## Question

I'm commissioning a single-stage reflectron for secondary-ion mass spectrometry. Its drift length $L$ (both legs together) and the depth $d$ at which a nominal ion turns round in the mirror are unknown to me. I have flight times of energy-selected Cu⁺ ions of mass 62.93 amu at nominal energy $K_0=$ 2000 eV and at relative deviations $\pm\varepsilon$, with $\varepsilon=$ 2 percent. The readings are made up for this exercise and rounded to 0.1 ns:

| Ion energy | Flight time (ns) |
|---|---|
| $K_0(1-\varepsilon)$ | 30142.2 |
| $K_0$ | 30135.7 |
| $K_0(1+\varepsilon)$ | 30132.2 |

Each time has an independent standard uncertainty $\sigma=$ 0.2 ns. The energy scale has a common standard uncertainty $u_K=$ 1 eV at $K_0$, while $\varepsilon$ is taken as exact. Extraction time and electronic delays have been removed.

What are $L$ and $d$, is the mirror focused, and how should I change its field?

## Answer

Take motion along one axis, a field-free drift and a uniform mirror field that extends beyond every turning point. The two outer readings then give $L$ and $d$, and the middle one tests the model.

**Flight time**

Let $v_0=\sqrt{2K_0/m}$, which is 78.31 km/s here. At depth $z$ in the mirror, a nominal ion has speed $v_0\sqrt{1-z/d}$. Its time there, in and out, is

$$2\int_0^d\frac{dz}{v_0\sqrt{1-z/d}}=\frac{4d}{v_0}.$$

At energy $K_0(1+\eta)$ the speed scales as $\sqrt{1+\eta}$ and the turning depth as $1+\eta$. With $x=L/v_0$ and $y=4d/v_0$,

$$t(\eta)=\frac{x}{\sqrt{1+\eta}}+y\sqrt{1+\eta}.$$

The slope at $\eta=0$ is $(y-x)/2$, so first-order focusing requires $L=4d$.

**Inversion**

Write $t_\pm=t(\pm\varepsilon)$ and $p_\pm=\sqrt{1\pm\varepsilon}$. Multiplying each time by its $p_\pm$ gives two linear equations, $p_\pm t_\pm=x+(1\pm\varepsilon)y$. Hence

$$y=\frac{p_+t_+-p_-t_-}{2\varepsilon},\qquad x=\frac{(1+\varepsilon)p_-t_--(1-\varepsilon)p_+t_+}{2\varepsilon}.$$

Adding them predicts the nominal time, $x+y=(p_+t_++p_-t_-)/2$, as 30135.64 ns. The middle reading minus this prediction is 0.06 ns. Since $p_+^2+p_-^2=2$, the prediction has variance $\sigma^2/2$, and the difference has standard uncertainty $\sigma\sqrt{3/2}=$ 0.24 ns. The reading agrees with the model within that uncertainty.

**How the errors carry through**

The coefficients of $t_\pm$ in the two solutions give

$$\sigma_y^2=\frac{\sigma^2}{2\varepsilon^2},\qquad \sigma_x^2=\frac{\sigma^2(1-\varepsilon^2)}{2\varepsilon^2},\qquad \mathrm{cov}(x,y)=-\sigma_x^2.$$

The negative covariance matters for the mismatch $D=L-4d=v_0(x-y)$. Its timing variance is

$$v_0^2\left(\sigma_x^2+\sigma_y^2-2\,\mathrm{cov}(x,y)\right)=v_0^2\sigma^2\,\frac{4-3\varepsilon^2}{2\varepsilon^2}.$$

A small energy step therefore amplifies timing errors in $D$ as $1/\varepsilon$ to leading order.

The energy scale enters through $v_0\propto\sqrt{K_0}$. It adds a relative uncertainty $u_K/(2K_0)$ to each of $L$, $d$ and $D$. Adding this in quadrature to the timing part gives:

- $L=$ 1199.46 mm, standard uncertainty 0.63 mm
- $d=$ 290.14 mm, standard uncertainty 0.16 mm
- $D=$ 38.91 mm, standard uncertainty 1.11 mm

The mismatch is more than three standard uncertainties above zero, so the mirror is out of focus: the ions turn too early.

**Correcting the field**

The turning depth is inversely proportional to the mirror field. To bring it to $L/4$, multiply the field by

$$r=\frac{4d}{L}=\frac{y}{x}.$$

This ratio contains neither $m$ nor $K_0$, so the common energy-scale error drops out. To first order in the timing errors,

$$\sigma_r=\frac{\sigma}{\sqrt2\,\varepsilon x}\sqrt{1+(1-\varepsilon^2)(r^2+2r)}.$$

The result is $r=$ 0.9676 with standard uncertainty 0.0009. **Lower the field to this fraction of its present value.**

**What remains after refocusing**

With $L=4d$ the nominal time is $t_0=2L/v_0$, and

$$\frac{t(\eta)}{t_0}-1=\frac12\left(\frac1{\sqrt{1+\eta}}+\sqrt{1+\eta}\right)-1=\frac{\eta^2}{8}+O(\eta^3).$$

For $\eta=\pm\varepsilon$ the quadratic term is a delay of 1.53 ns. The closed form gives 1.56 ns at the lower energy and 1.50 ns at the upper one. Both ions arrive later than the nominal ion.

Compared with the present field, the corrected field removes the slope of the flight time at $\eta=0$ and leaves a shallow minimum there. The figure shows both delays against $\eta$, each relative to its own calculated nominal time, with $L=$ 1199.46 mm and $K_0=$ 2000 eV held fixed. The points are the three readings minus the predicted nominal time $x+y$.

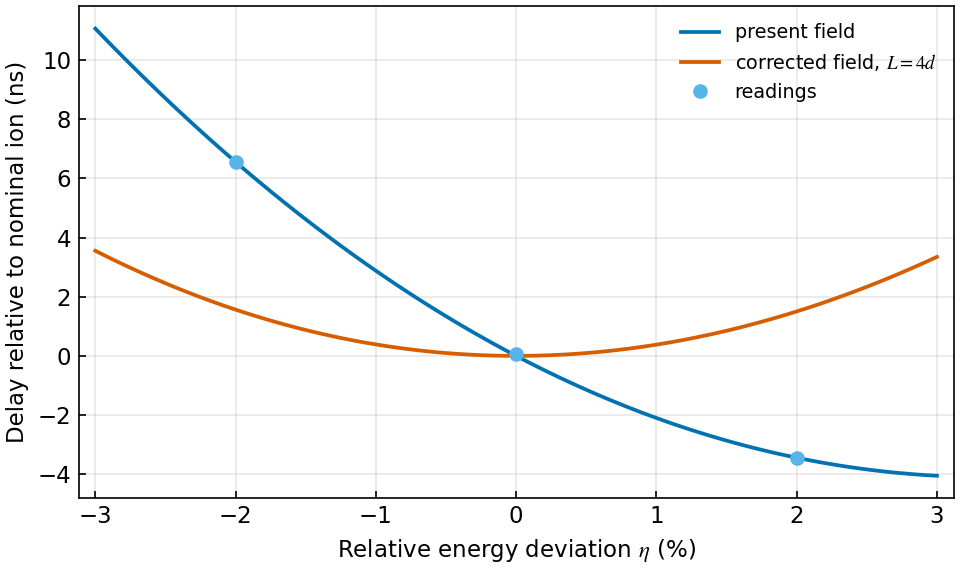

The uncertainty of $r$ leaves a possible linear error as well. After the correction, $y-x$ has standard uncertainty $x\sigma_r/r$. The slope found above turns this into an uncertainty $\varepsilon x\sigma_r/r=$ 0.29 ns in $t_+-t_-$, to leading order in $\varepsilon$.